Dear colleague,

**Problem.** A film stands in for Sc$_{0.4}$Al$_{0.6}$N in a 5 GHz filter. Its polar axis is normal to its faces, which are free and carry massless, perfectly conducting electrodes. Suppose your analyser gives the fundamental series resonance (zero of $Z$) at $f_s=4.75$ GHz and the parallel resonance (pole of $Z$) at $f_p=5.25$ GHz. The model takes an assumed stiffened sound velocity $v_D=9500$ m/s and an assumed clamped relative permittivity $\varepsilon_r=15$. Find the coupling $k_t^2$, the thickness $d$, the side $a$ of a square resonator with $1/(\omega C_0)=50$ Ω at $f_0=5$ GHz, and its impedance there.

**Solution.** I take lossless, one-dimensional motion $u(z)e^{j\omega t}$ for $-d/2<z<d/2$, with no fringing field. With strain $S=u'$, stress $T$ and clamped permittivity $\varepsilon=\varepsilon_r\varepsilon_0$,

$$T=c^D S-hD,\qquad E=-hS+D/\varepsilon .$$

The film holds no free charge, so $D$ is uniform. The equation of motion is then $c^D u''=-\rho\omega^2u$, with wavenumber $k=\omega/v_D$ and $v_D=\sqrt{c^D/\rho}$. Set $X=kd/2=\omega d/(2v_D)$. For $0<X<\pi$ and $X\neq\pi/2$, the conditions $T(\pm d/2)=0$ remove the $\cos kz$ part and leave

$$u=\frac{hD}{c^D k\cos X}\sin kz .$$

The voltage of the electrode at $-d/2$ relative to the other is

$$V=\int_{-d/2}^{d/2}E\,dz=\frac{Dd}{\varepsilon}\left[1-k_t^2\frac{\tan X}{X}\right],\qquad k_t^2=\frac{h^2\varepsilon}{c^D}.$$

That electrode, of area $A$, carries charge $DA$, so the current into it is $I=j\omega DA$. With $C_0=\varepsilon A/d$,

$$Z=\frac{1}{j\omega C_0}\left[1-k_t^2\frac{\tan X}{X}\right].$$

The first pole is at $X=\pi/2$, so $f_p=v_D/(2d)$ and $X=\pi f/(2f_p)$. On $0<X<\pi/2$ the slope of $\tan X/X$ is $(2X-\sin 2X)/(2X^2\cos^2X)>0$. The ratio therefore rises from 1 to infinity, and for $0<k_t^2<1$ there is one zero of $Z$ below the pole. It obeys $k_t^2=X_s\cot X_s$ with $X_s=\pi f_s/(2f_p)$, or

$$k_t^2=\frac{\pi}{2}\frac{f_s}{f_p}\tan\left[\frac{\pi}{2}\frac{f_p-f_s}{f_p}\right].$$

**Coupling.** The units of frequency cancel:

$$k_t^2=\frac{\pi}{2}\,\frac{4.75\ \text{GHz}}{5.25\ \text{GHz}}\tan\left[\frac{\pi}{2}\,\frac{0.500\ \text{GHz}}{5.25\ \text{GHz}}\right]=0.214.$$

**Thickness.**

$$d=\frac{v_D}{2f_p}=\frac{9500\ \text{m/s}}{2\times 5.25\ \text{GHz}}=905\ \text{nm}.$$

**Side.** The required capacitance is

$$C_0=\frac{1}{2\pi\times 5\ \text{GHz}\times 50\ \Omega}=0.637\ \text{pF}.$$

Hence $A=C_0d/(\varepsilon_r\varepsilon_0)=4340$ µm² and $a=\sqrt A=65.9$ µm.

**Impedance.** At $f_0$, $X_0=\pi f_0/(2f_p)=1.50$ rad, and the bracket is $-0.911$. Since $1/j=-j$,

$$Z(f_0)=-j\,(50\ \Omega)\times(−0.911)=+j\,45.5\ \Omega .$$

The positive reactance makes the resonator inductive at $f_0$, which lies between $f_s$ and $f_p$. The coupling follows from your two frequencies within the plate model; $d$ and $a$ also rest on the assumed velocity, and $a$ on the assumed permittivity.

The impedance step evaluates $Z$ at $f_0$ alone; the plot shows $|Z|$ from the same formula against frequency, with $k_t^2=0.214$, $f_p=5.25$ GHz and $C_0=0.637$ pF held fixed. The curve dips at $f_s$ and peaks at $f_p$, where the lossless model has its zero and its pole, so the drawn depth and height are set only by the spacing of the plotted points. At $f_0$, between the two, $|Z|$ lies close to the reactance $1/(\omega C_0)$ of the capacitance alone, but there the film is inductive.

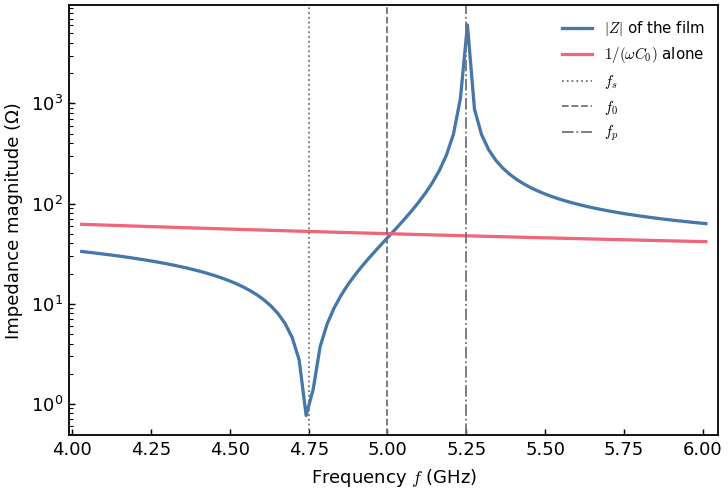

